\section*{Purge-gas demand of a narrow nitrogen curtain}

\subsection*{Statement}

Nitrogen flows through a flat gap of height $h$ between a deposition head and a silicon wafer. It enters from the curtain slot at absolute pressure $p_1$ and leaves at the exhaust at absolute pressure $p_2<p_1$. The flow path has length $w$. The molar flow per unit width perpendicular to the path is
\begin{equation}
q=\frac{h^3\,(p_1^2-p_2^2)}{24\,\mu R T\,w},
\label{eq:main}
\end{equation}
where $\mu$ is the dynamic viscosity, $T$ the absolute temperature and $R$ the molar gas constant. The unit of $q$ is mol/(m\,s).

At fixed $p_1$, $p_2$, $T$, $\mu$ and $w$, doubling the gap multiplies the gas demand by eight. The condition of fixed pressures belongs to the result: at fixed mean exit velocity the demand doubles.

At fixed pressures the gas demand rises with the cube of the gap, whereas at fixed mean exit velocity it rises only in proportion to the gap. The plot shows both demands relative to that of the original gap, with $p_2$, $T$, $\mu$ and $w$ held fixed. The curves start together and separate as the gap widens, reaching 8 and 2 at the doubled gap.

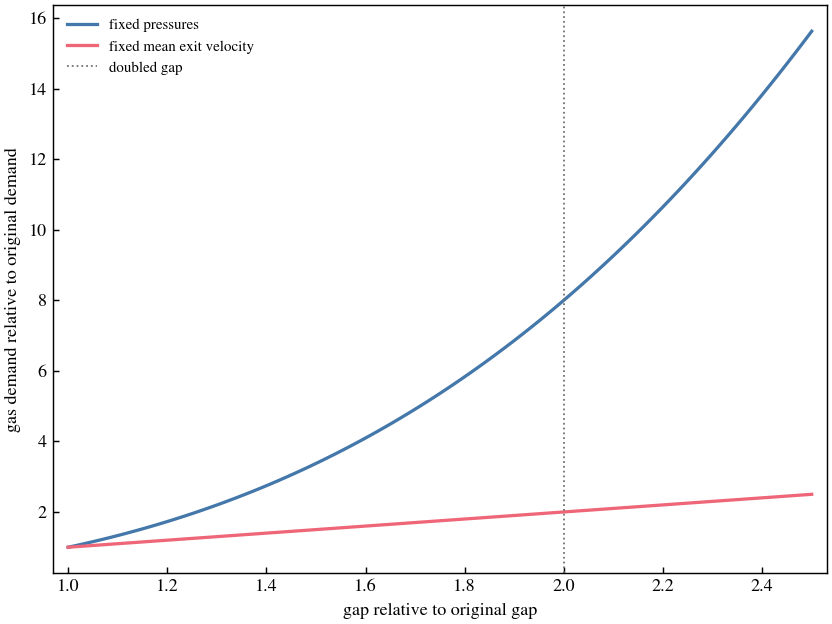

The smallest model with an unknown pressure has two equal segments, one pressure $p_m$ between them and one velocity mode across the gap. Its solution is
\begin{equation}
p_m=\sqrt{\frac{p_1^2+p_2^2}{2}},\qquad
q_{\mathrm{model}}=\frac{h^3\,(p_1^2-p_2^2)}{24\,\mu R T\,w}.
\label{eq:model}
\end{equation}
Its flow equals \eqref{eq:main} identically, and $p_m$ equals the continuum pressure halfway along the path.

\subsection*{Premises and conventions}

\begin{itemize}
\item The coordinate $x$ runs along the flow from $0$ to $w$, and $z$ runs across the gap from $0$ at the wafer to $h$ at the head. Nothing varies along the width.
\item The flow is steady, laminar and isothermal. The gas is ideal, with molar density $p/(RT)$, and $\mu$ is constant.
\item Head and wafer are rigid, impermeable and at rest. The gas does not slip on them.
\item The gap is thin compared with its length. Pressure is uniform across it, viscous stress from $\partial u/\partial z$ balances the pressure gradient, and inertia is dropped.
\item The pressures $p_1$ and $p_2$ apply at the two ends of the gap itself, so that losses in the slot and the exhaust channel are outside the model.
\item The flow $q$ belongs to one side of the slot. A slot that feeds two identical gaps, one on each side, needs $2q$ per unit width.
\end{itemize}

The wafer enters these premises as a wall; no material constant of silicon appears in \eqref{eq:main}.

\subsection*{Numerical result}

The example has $T=$ 523.15 K, which is 250 $^\circ$C, a path of 10 mm, $p_1=$ 120 kPa and $p_2=$ 100 kPa. The viscosity is an assumed parameter, $\mu=$ 2.8 × 10⁻⁵ Pa\,s. The flows and velocities below are therefore those of the model gas. The mean exit velocity is $U_2=qRT/(p_2h)$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Original gap & Doubled gap \\
\hline
$h$ ($\mu$m) & 20 & 40 \\
$p_m$ (kPa) & 110.45 & 110.45 \\
$q$ (mol/(m\,s)) & 0.00120 & 0.00963 \\
$U_2$ (m/s) & 2.62 & 10.5 \\
\hline
\end{tabular}
\end{center}

The middle pressure is the same in both columns because \eqref{eq:model} gives $p_m$ without $h$. The flow rises by the factor 8 and the exit velocity by the factor 4, since the exit cross-section doubles.

\subsection*{Solution of the smallest model}

\paragraph{One velocity mode.}
Consider a segment with constant pressure gradient, and let $G=-\mathrm{d}p/\mathrm{d}x$. The force balance across the gap is
\begin{equation}
\mu\,\frac{\mathrm{d}^2u}{\mathrm{d}z^2}+G=0,\qquad u(0)=u(h)=0.
\label{eq:force}
\end{equation}
Take a single basis function that meets both wall conditions and has mean value one:
\begin{equation}
u(z)=U\varphi(z),\qquad
\varphi(z)=6\,\frac{z}{h}\left(1-\frac{z}{h}\right).
\end{equation}
Multiply \eqref{eq:force} by $\varphi$ and integrate over the gap. Integration by parts leaves no wall term, because $\varphi$ vanishes on both walls. Hence
\begin{equation}
-\mu U\int_0^h\left(\frac{\mathrm{d}\varphi}{\mathrm{d}z}\right)^2\mathrm{d}z
+G\int_0^h\varphi\,\mathrm{d}z=0.
\end{equation}
The two integrals are $12/h$ and $h$, so that
\begin{equation}
U=\frac{Gh^2}{12\mu}.
\label{eq:U}
\end{equation}
The second derivative of $\varphi$ is $-12/h^2$. With \eqref{eq:U} the left side of \eqref{eq:force} is therefore zero at every $z$, and the single mode solves the full force balance. The volume flow per unit width is $Uh=Gh^3/(12\mu)$.

\paragraph{One unknown pressure.}
Cut the path into two segments of length $w/2$. For a segment with upstream pressure $p_a$ and downstream pressure $p_b$, the model takes the gradient and the molar density as
\begin{equation}
G=\frac{p_a-p_b}{w/2},\qquad
\frac{\bar p}{RT}=\frac{p_a+p_b}{2RT}.
\end{equation}
The molar flow is density times volume flow:
\begin{equation}
q_{ab}=\frac{p_a+p_b}{2RT}\,\frac{h^3}{12\mu}\,\frac{p_a-p_b}{w/2}
=\frac{h^3\,(p_a^2-p_b^2)}{12\,\mu RT\,w}.
\label{eq:segment}
\end{equation}
In steady flow the same amount passes through both segments:
\begin{equation}
p_1^2-p_m^2=p_m^2-p_2^2 .
\end{equation}
The positive root is $p_m$ of \eqref{eq:model}. Insert it into \eqref{eq:segment} for the first segment. Since $p_1^2-p_m^2=(p_1^2-p_2^2)/2$, the denominator 12 becomes 24, which gives $q_{\mathrm{model}}$.

The middle pressure lies above the arithmetic mean of the end pressures, because
\begin{equation}
p_m^2-\left(\frac{p_1+p_2}{2}\right)^2=\left(\frac{p_1-p_2}{2}\right)^2>0 .
\end{equation}
In the example the two values are 110.45 kPa and 110.00 kPa. The second segment thus has the larger pressure drop. Its gas is less dense and must move faster to carry the same molar flow.

\subsection*{Proof of the general statement}

In the continuum, \eqref{eq:U} holds at each $x$ with the local gradient. The local molar flow is
\begin{equation}
q=\frac{p}{RT}\,\frac{h^3}{12\mu}\left(-\frac{\mathrm{d}p}{\mathrm{d}x}\right)
=-\frac{h^3}{24\,\mu RT}\,\frac{\mathrm{d}(p^2)}{\mathrm{d}x}.
\label{eq:local}
\end{equation}
Steady flow between impermeable walls makes $q$ independent of $x$. Integration from $0$ to $w$ gives \eqref{eq:main}. Integration from $0$ to $x$ gives the pressure profile
\begin{equation}
p(x)=\sqrt{p_1^2-(p_1^2-p_2^2)\,\frac{x}{w}} .
\label{eq:profile}
\end{equation}
The square of the pressure, rather than the pressure, falls linearly along the path.

\subsection*{Comparison of model and continuum}

\paragraph{Flow and middle pressure.}
At $x=w/2$ the profile \eqref{eq:profile} gives $p^2=(p_1^2+p_2^2)/2$, which is $p_m^2$. The agreement follows from the identity
\begin{equation}
\int_{p_b}^{p_a}p\,\mathrm{d}p=\frac{p_a+p_b}{2}\,(p_a-p_b).
\end{equation}
The arithmetic mean density of a segment reproduces the continuum integral for any pressure ratio. The same holds for any number of segments. With lengths $\ell_j$ that add up to $w$ and node pressures $P_0=p_1,\dots,P_n=p_2$, each segment obeys
\begin{equation}
P_{j-1}^2-P_j^2=\frac{24\,\mu RT\,q\,\ell_j}{h^3}.
\end{equation}
In the sum over $j$ all inner pressures cancel, and \eqref{eq:main} remains.

\paragraph{Constant-density estimates.}
Written with the mean pressure, \eqref{eq:main} reads
\begin{equation}
q=\frac{p_1+p_2}{2RT}\,\frac{h^3\,(p_1-p_2)}{12\,\mu w}.
\end{equation}
If the density at the inlet replaces the mean density, the flow is multiplied by $2p_1/(p_1+p_2)$, which is 1.09 in the example. With the density at the outlet the factor is $2p_2/(p_1+p_2)$, here 0.909. Both estimates keep the factor $h^3$; compressibility changes the dependence on pressure and leaves the gap law intact.

\paragraph{Pressure averaged over the path.}
This quantity separates model and continuum. From \eqref{eq:profile},
\begin{equation}
\langle p\rangle=\frac1w\int_0^w p\,\mathrm{d}x
=\frac{2\,(p_1^3-p_2^3)}{3\,(p_1^2-p_2^2)} .
\end{equation}
Straight lines between the three pressures of the model give $(p_1+2p_m+p_2)/4$ instead. Since $p^2$ is linear in $x$, the profile satisfies $p\,p''=-(p')^2<0$ and is concave, so it lies above these lines between the nodes. The continuum average is 110.303 kPa and the model average is 110.227 kPa.

\subsection*{What is held fixed when the gap doubles}

Equation \eqref{eq:main} connects $q$, $p_1$ and $h$. The demand after a change of gap is determined once a second condition is chosen. Let $p_2$, $T$, $\mu$ and $w$ stay the same.

\begin{enumerate}
\item \emph{Fixed curtain pressure.} The flow scales as $h^3$, and doubling the gap requires eight times the gas.
\item \emph{Fixed mean exit velocity.} From $q=p_2U_2h/(RT)$ the flow scales as $h$. Equation \eqref{eq:main} then gives
\begin{equation}
p_1^2-p_2^2=\frac{24\,\mu w\,p_2U_2}{h^2},
\end{equation}
so the difference of squares falls to one quarter.
\item \emph{Fixed supply.} With $q$ unchanged, $p_1^2-p_2^2$ falls to one eighth and $U_2$ to one half.
\end{enumerate}

For the doubled gap of the example these conditions give the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
Held fixed & Flow relative to original & $p_1$ (kPa) & $U_2$ (m/s) \\
\hline
Curtain pressure & 8 & 120 & 10.5 \\
Exit velocity & 2 & 105.4 & 2.62 \\
Supply & 1 & 102.7 & 1.31 \\
\hline
\end{tabular}
\end{center}

\subsection*{The same model with an uneven gap}

The two segments also show how an uneven head changes the demand. Let the halves have gaps $h_\pm=h(1\pm\delta)$ with $0<\delta<1$, so that the mean gap stays $h$. The step between them is assumed to add no pressure loss.

\paragraph{Unevenness along the flow.}
The gas passes first through $h_+$ and then through $h_-$. Let $p_c$ be the pressure at the step. Equation \eqref{eq:segment} for each half gives
\begin{equation}
h_+^3\,(p_1^2-p_c^2)=h_-^3\,(p_c^2-p_2^2)=12\,\mu RT\,w\,q_{\parallel}.
\end{equation}
Divide by the cubes and add. With $q$ from \eqref{eq:main} for the even gap,
\begin{equation}
\frac{q_{\parallel}}{q}
=\frac{2}{(1+\delta)^{-3}+(1-\delta)^{-3}}
=\frac{(1-\delta^2)^3}{1+3\delta^2}<1 .
\label{eq:series}
\end{equation}
Exchange of the halves replaces $\delta$ by $-\delta$ and leaves the flow unchanged. The pressure at the step follows from
\begin{equation}
p_c^2=\frac{h_+^3p_1^2+h_-^3p_2^2}{h_+^3+h_-^3}.
\end{equation}

\paragraph{Unevenness across the width.}
Now the halves lie side by side, each over the full length $w$ and half of the width. The profile \eqref{eq:profile} does not contain $h$, so both strips have the same pressure at each $x$ and no pressure difference drives gas from one to the other. With shear at the boundary between the strips left out, the flows add:
\begin{equation}
\frac{q_{\perp}}{q}=\frac{(1+\delta)^3+(1-\delta)^3}{2}=1+3\delta^2>1 .
\label{eq:parallel}
\end{equation}

For $\delta=$ 0.2 the ratios are 0.790 along the flow and 1.12 across the width. Equal mean gaps therefore do not imply equal gas demand.

\subsection*{Consistency of the dropped inertia}

The solution supplies its own measure of the inertia that was left out. Let $M$ be the molar mass and $U=qRT/(ph)$ the local mean velocity. The square of the mode $\varphi$ has the mean value $6/5$, so the momentum carried through the gap per unit time and width is $(6/5)MqU$. Its rise per unit length is
\begin{equation}
\frac65\,Mq\,\frac{\mathrm{d}U}{\mathrm{d}x}
=\frac65\,Mq\,\frac{U}{p}\left(-\frac{\mathrm{d}p}{\mathrm{d}x}\right).
\end{equation}
The pressure force per unit length and width is $-h\,\mathrm{d}p/\mathrm{d}x$. Their ratio is
\begin{equation}
\varepsilon=\frac65\,\frac{MqU}{ph}=\frac65\,\frac{MU^2}{RT}.
\end{equation}
It is largest at the outlet, where $p$ is lowest and $U$ highest. With a molecular mass of 28 amu, the doubled gap at fixed curtain pressure has $\varepsilon=$ 8.48 × 10⁻⁴ there. At fixed pressures $U$ scales as $h^2$, so $\varepsilon$ scales as $h^4$, and the original gap has one sixteenth of this value.